\section*{HCl interval that etches amorphous silicon and preserves the crystal}

An amorphous Si film on SiO$_2$ and a crystalline Si seed area beside it share one gas. I want the HCl pressures at which the film loses atoms while the crystal loses none. The exchange reaction is
\begin{equation}
\mathrm{Si(s)}+2\,\mathrm{HCl}\rightleftharpoons \mathrm{SiCl_2}+\mathrm{H_2}.
\label{eq:reaction}
\end{equation}

\subsection*{1. Premises and conventions}

I write $P$ for the partial pressure of HCl, $p_S$ for that of SiCl$_2$ and $p_H$ for that of H$_2$. The index $j$ is $a$ for the amorphous solid and $c$ for the crystal. All energies are per atom or per molecule, so $k$ is Boltzmann's constant. My premises are these.

\begin{enumerate}
\item Both solids and the gas have the same temperature $T$, and both surfaces see the same partial pressures. The flow holds $p_S>0$ and $p_H>0$ fixed while I vary $P$.
\item The gas is an ideal mixture: each component has the chemical potential it would have alone at its partial pressure.
\item Each solid is pure bulk Si with a chemical potential $\mu_j$ that does not depend on the gas pressures. Surface and strain energies are left out of the model. The amorphous solid has the excess free energy
\begin{equation}
g\equiv\Delta G_{ac}=\mu_a-\mu_c>0 .
\label{eq:g}
\end{equation}
\item The amorphous film does not crystallise during the process, and what remains of it keeps the same $\mu_a$. Atoms deposited on the film join the amorphous phase; atoms deposited on the crystal join the crystal.
\item Silicon passes between solid and gas through reaction \eqref{eq:reaction} alone, and the SiO$_2$ takes no part. The reaction is open kinetically on both solids: whenever its Gibbs energy differs from zero, it has a net rate in the direction that lowers the Gibbs energy.
\end{enumerate}

``Etching'' means a net loss of atoms from the solid. ``Preserving'' means that there is no net loss, so growth of the crystal is allowed.

\subsection*{2. Chemical potential of the gases}

At constant temperature $d\mu=v\,dp$, where $v$ is the volume per molecule. For an ideal gas $v=kT/p$. I integrate from the standard pressure $p^\circ$ to the partial pressure $p_i$:
\begin{equation}
\mu_i=\mu_i^\circ(T)+\int_{p^\circ}^{p_i}\frac{kT}{p}\,dp
=\mu_i^\circ(T)+kT\ln\frac{p_i}{p^\circ}.
\label{eq:mu}
\end{equation}

\subsection*{3. Gibbs energy of the reaction and its direction}

I take a parcel of gas in contact with solid $j$, at constant temperature and total pressure, and let reaction \eqref{eq:reaction} advance to the right by $d\xi$. The solid loses $d\xi$ atoms, the gas loses $2\,d\xi$ molecules of HCl and gains $d\xi$ molecules of each product. The Gibbs energy changes by
\begin{equation}
dG=\Delta_j\,d\xi,\qquad
\Delta_j=\mu_{\mathrm{SiCl_2}}+\mu_{\mathrm{H_2}}-2\mu_{\mathrm{HCl}}-\mu_j .
\label{eq:delta}
\end{equation}
By the second law a spontaneous change at constant temperature and pressure has $dG<0$. With premise 5 this gives
\begin{equation}
\Delta_j<0:\ \text{solid } j \text{ etches};\qquad
\Delta_j=0:\ \text{no net exchange};\qquad
\Delta_j>0:\ \text{solid } j \text{ grows}.
\label{eq:signs}
\end{equation}

Next I insert \eqref{eq:mu} in \eqref{eq:delta}. There are two gas molecules on each side of the reaction, so the standard pressure cancels from the logarithm:
\begin{equation}
\Delta_j=\Delta_j^\circ+kT\ln\frac{p_Sp_H}{P^2},\qquad
\Delta_j^\circ=\mu^\circ_{\mathrm{SiCl_2}}+\mu^\circ_{\mathrm{H_2}}
-2\mu^\circ_{\mathrm{HCl}}-\mu_j .
\label{eq:deltap}
\end{equation}
I define the dimensionless equilibrium constant $K_j=\exp(-\Delta_j^\circ/kT)$. Then $\Delta_j=0$ at the HCl pressure
\begin{equation}
P_j=\sqrt{\frac{p_Sp_H}{K_j}} .
\label{eq:Pj}
\end{equation}
Using $p_Sp_H=K_jP_j^2$ in \eqref{eq:deltap}, and $\Delta_j^\circ=-kT\ln K_j$, I get
\begin{equation}
\Delta_j=-kT\ln K_j+kT\ln\frac{K_jP_j^2}{P^2}
=2kT\ln\frac{P_j}{P}.
\label{eq:compact}
\end{equation}
Solid $j$ therefore etches if and only if $P>P_j$. The pressure $P_c$ is the crystal--gas equilibrium pressure $P_{\mathrm{eq}}$, taken at the given $p_S$ and $p_H$.

\subsection*{4. The two equilibrium pressures}

The gas terms in $\Delta_a^\circ$ and $\Delta_c^\circ$ are the same. The solid enters with a minus sign, so \eqref{eq:g} gives
\begin{equation}
\Delta_a^\circ=\Delta_c^\circ-g,\qquad
K_a=K_c\,e^{g/kT}.
\label{eq:KaKc}
\end{equation}
A less stable solid has the larger equilibrium constant for its removal. Equation \eqref{eq:Pj} at equal product pressures then yields
\begin{equation}
\frac{P_a}{P_c}=\sqrt{\frac{K_c}{K_a}}=e^{-g/(2kT)}<1 .
\label{eq:ratio}
\end{equation}
The factor 2 in the exponent comes from the two HCl molecules spent per Si atom: a change of $\ln P$ by some amount changes $\Delta_j/kT$ by twice that amount.

\subsection*{5. The interval}

The film etches if and only if $P>P_a$. The crystal is preserved if and only if $P\le P_c$. Both conditions together are
\begin{equation}
\boxed{\;e^{-\Delta G_{ac}/(2kT)}<\frac{P}{P_{\mathrm{eq}}}\le 1\;}
\label{eq:window}
\end{equation}
with $P_{\mathrm{eq}}=P_c$. At the upper end the crystal is in equilibrium with the gas. For $P<P_{\mathrm{eq}}$ it grows. Since $g>0$, the interval is not empty, and its length on the scale of $\ln P$ is $g/(2kT)$.

\subsection*{6. How the driving force is shared}

Let $r=P/P_c$. The Gibbs energy released per atom etched from the film is $A_a=-\Delta_a$. The Gibbs energy released per atom deposited on the crystal is $D_c=\Delta_c$. From \eqref{eq:compact} and \eqref{eq:ratio},
\begin{equation}
A_a=g+2kT\ln r,\qquad D_c=-2kT\ln r,\qquad A_a+D_c=g .
\label{eq:share}
\end{equation}
The sum does not depend on the HCl pressure. It is the free energy released when one atom passes from the amorphous film to the crystal, with the gas as carrier. Raising $P$ inside the interval moves driving force from crystal growth to film etching, in equal amounts.

The smaller of two numbers with sum $g$ is at most $g/2$, and it reaches $g/2$ when they are equal. If I want the smaller of the two driving forces to be as large as possible, I set $A_a=D_c$, which gives
\begin{equation}
r_m=e^{-g/(4kT)},\qquad P_m=\sqrt{P_aP_c}.
\label{eq:mid}
\end{equation}
This pressure is the midpoint of the interval on a logarithmic scale.

\subsection*{7. Net rates and the transfer of atoms through the gas}

For this section I add a rate law. On solid $j$ the removal rate per area is $k_jP^2$ with $k_j>0$, and the deposition rate per area is $k_j'p_Sp_H$. The net rate must vanish when $p_Sp_H=K_jP^2$, so $k_j'=k_j/K_j$. The net removal rates are
\begin{equation}
R_c=k_cP_c^2\,(r^2-1),\qquad
R_a=k_aP_c^2\,\bigl(r^2-e^{-g/kT}\bigr).
\label{eq:rates}
\end{equation}
In the interior of \eqref{eq:window} $R_a>0$ and $R_c<0$. The rate constants set the speeds; they do not move the limits.

Now I close the vessel, so that the gas has no supply and no outlet, and keep it well mixed. The product pressures may then change with time, and $r$ and $P_c$ in \eqref{eq:rates} take their current values. Let $S_a$ and $S_c$ be the exposed areas of the two solids. The gas gains no Si on balance when $S_aR_a+S_cR_c=0$. With the weight
\begin{equation}
w=\frac{S_ak_a}{S_ak_a+S_ck_c}
\label{eq:w}
\end{equation}
this condition reads $w(r^2-e^{-g/kT})+(1-w)(r^2-1)=0$, so that
\begin{equation}
r_s^2=w\,e^{-g/kT}+(1-w).
\label{eq:stationary}
\end{equation}
For $0<w<1$ the right-hand side is a weighted mean of the squares of the two limits, so $r_s$ lies inside the interval.

The gas is also driven towards $r_s$. If $r>r_s$, the gas gains Si on balance. By \eqref{eq:reaction} this consumes HCl and adds both products, and $r=P\sqrt{K_c/(p_Sp_H)}$ falls. If $r<r_s$, each of these changes has the opposite sign and $r$ rises. A closed gas in contact with both solids is thus drawn into the interval and carries Si from the film to the crystal. When the film has gone, $w=0$ and $r_s=1$: the gas is drawn to equilibrium with the crystal.

\subsection*{8. Product pressures that differ from place to place}

I return to the flowing gas and relax one part of premise 1. At uniform $T$ and uniform $P$, let the product $q=p_Sp_H$ take values from $q_{\min}$ to $q_{\max}$ over the wafer, with both solids present at each value. By \eqref{eq:Pj} the film etches everywhere if $P>\sqrt{q_{\max}/K_a}$, and the crystal is preserved everywhere if $P\le\sqrt{q_{\min}/K_c}$. A common HCl pressure exists if and only if the first bound is below the second:
\begin{equation}
\frac{q_{\max}}{q_{\min}}<\frac{K_a}{K_c}=e^{g/kT}.
\label{eq:tolerance}
\end{equation}
Here the full $g/kT$ appears, because $q$ enters the reaction Gibbs energy once where $P$ enters twice.

\subsection*{9. Other HCl counts and other temperatures}

Suppose the exchange runs instead through a single reaction that spends $n$ molecules of HCl per Si atom, with its product pressures fixed. Let $B$ be the sum of the product chemical potentials, each multiplied by its coefficient. Equilibrium with solid $j$ requires
\begin{equation}
B-\mu_j-n\left(\mu^\circ_{\mathrm{HCl}}+kT\ln\frac{P_j}{p^\circ}\right)=0 .
\label{eq:ngeneral}
\end{equation}
I subtract the equation for $c$ from that for $a$ and find
\begin{equation}
-g-nkT\ln\frac{P_a}{P_c}=0,\qquad
\frac{P_a}{P_c}=e^{-g/(nkT)} .
\label{eq:nratio}
\end{equation}
For $n=2$ this is \eqref{eq:ratio}. For $\mathrm{Si}+4\,\mathrm{HCl}\rightleftharpoons\mathrm{SiCl_4}+2\,\mathrm{H_2}$ it gives $e^{-g/(4kT)}$, so the logarithmic length of the interval is half as large.

For reaction \eqref{eq:reaction}, with $g$ held independent of temperature, the lower limit changes as
\begin{equation}
\frac{d}{dT}\,e^{-g/(2kT)}=\frac{g}{2kT^2}\,e^{-g/(2kT)}>0 .
\label{eq:temp}
\end{equation}
Heating narrows the interval in units of $P_{\mathrm{eq}}$. The pressure $P_{\mathrm{eq}}$ itself also depends on temperature through $K_c$, so the limits in pascal need $K_c(T)$ as well.

\subsection*{10. Numerical illustration: amorphous Si on SiO$_2$ at 600\,$^\circ$C}

I use an assumed excess free energy $g=0.1$ eV per atom. The absolute temperature is 873.15 K, so $kT=75.2$ meV and $g/(2kT)=0.665$. Equation \eqref{eq:window} becomes
\begin{equation}
0.515<\frac{P}{P_{\mathrm{eq}}}\le 1 .
\label{eq:numwindow}
\end{equation}

To turn the ratio into pressures I take a model gas with assumed values $K_c=1$, $p_S=0.1$ Pa and $p_H=1000$ Pa. Equations \eqref{eq:Pj} and \eqref{eq:ratio} give
\begin{equation}
P_{\mathrm{eq}}=P_c=10\ \mathrm{Pa},\qquad
P_a=5.15\ \mathrm{Pa}.
\label{eq:numpressures}
\end{equation}
The logarithmic midpoint \eqref{eq:mid} is $P_m=7.17$ Pa. There, etching an atom from the film and depositing one on the crystal each release 50 meV.

The curve of the film crosses zero at a lower HCl pressure than that of the crystal, and between the two crossings the film etches while the crystal grows. Plotted are $\Delta_a$ and $\Delta_c$ from \eqref{eq:compact} against $P$, with the temperature held at 600\,$^\circ$C, $g=0.1$ eV, $K_c=1$, $p_S=0.1$ Pa and $p_H=1000$ Pa.

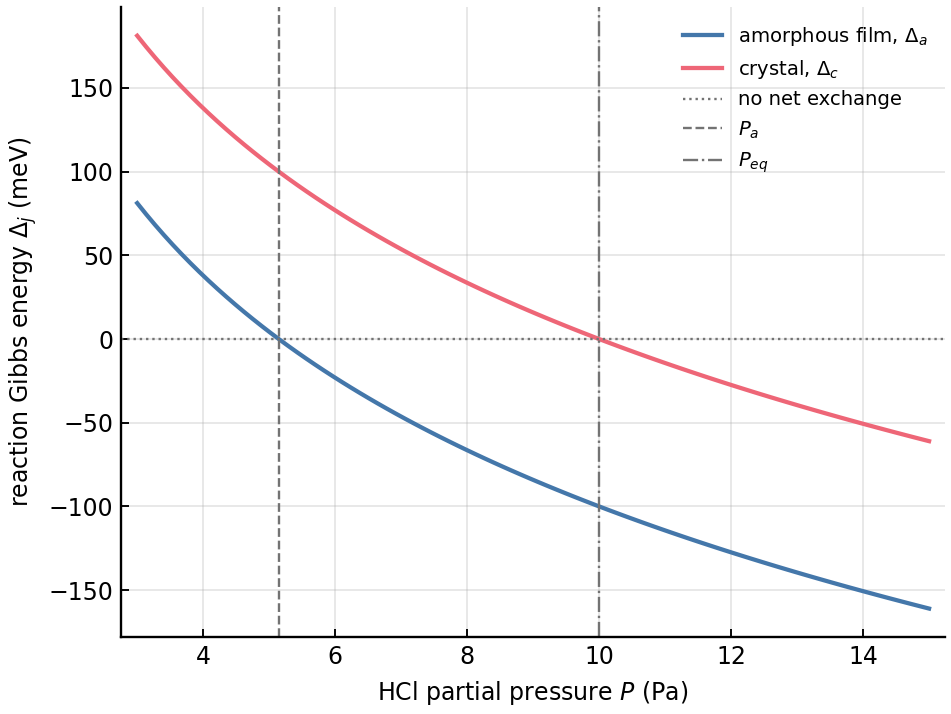

I check the signs with \eqref{eq:compact} at three chosen HCl pressures, one below the interval, one inside it and one above it:

\begin{center}
\begin{tabular}{cccl}
$P$ (Pa) & $\Delta_a$ (meV) & $\Delta_c$ (meV) & net result\\
\hline
4 & $37.9$ & $138$ & film grows, crystal grows\\
7 & $-46.3$ & $53.7$ & film etches, crystal grows\\
12 & $-127$ & $-27.4$ & film etches, crystal etches
\end{tabular}
\end{center}

In each row $\Delta_c-\Delta_a=g$, as \eqref{eq:share} requires. By \eqref{eq:tolerance}, one HCl pressure can serve the whole wafer if the product $p_Sp_H$ varies over it by a factor below 3.78. These numbers belong to the model with its assumed $g$, $K_c$ and product pressures. The ratio in \eqref{eq:numwindow} depends on $g$ and $T$ alone: in this model the film is removed and the crystal preserved when the HCl pressure is above 51.5\,\% of the crystal--gas equilibrium value and does not exceed that value.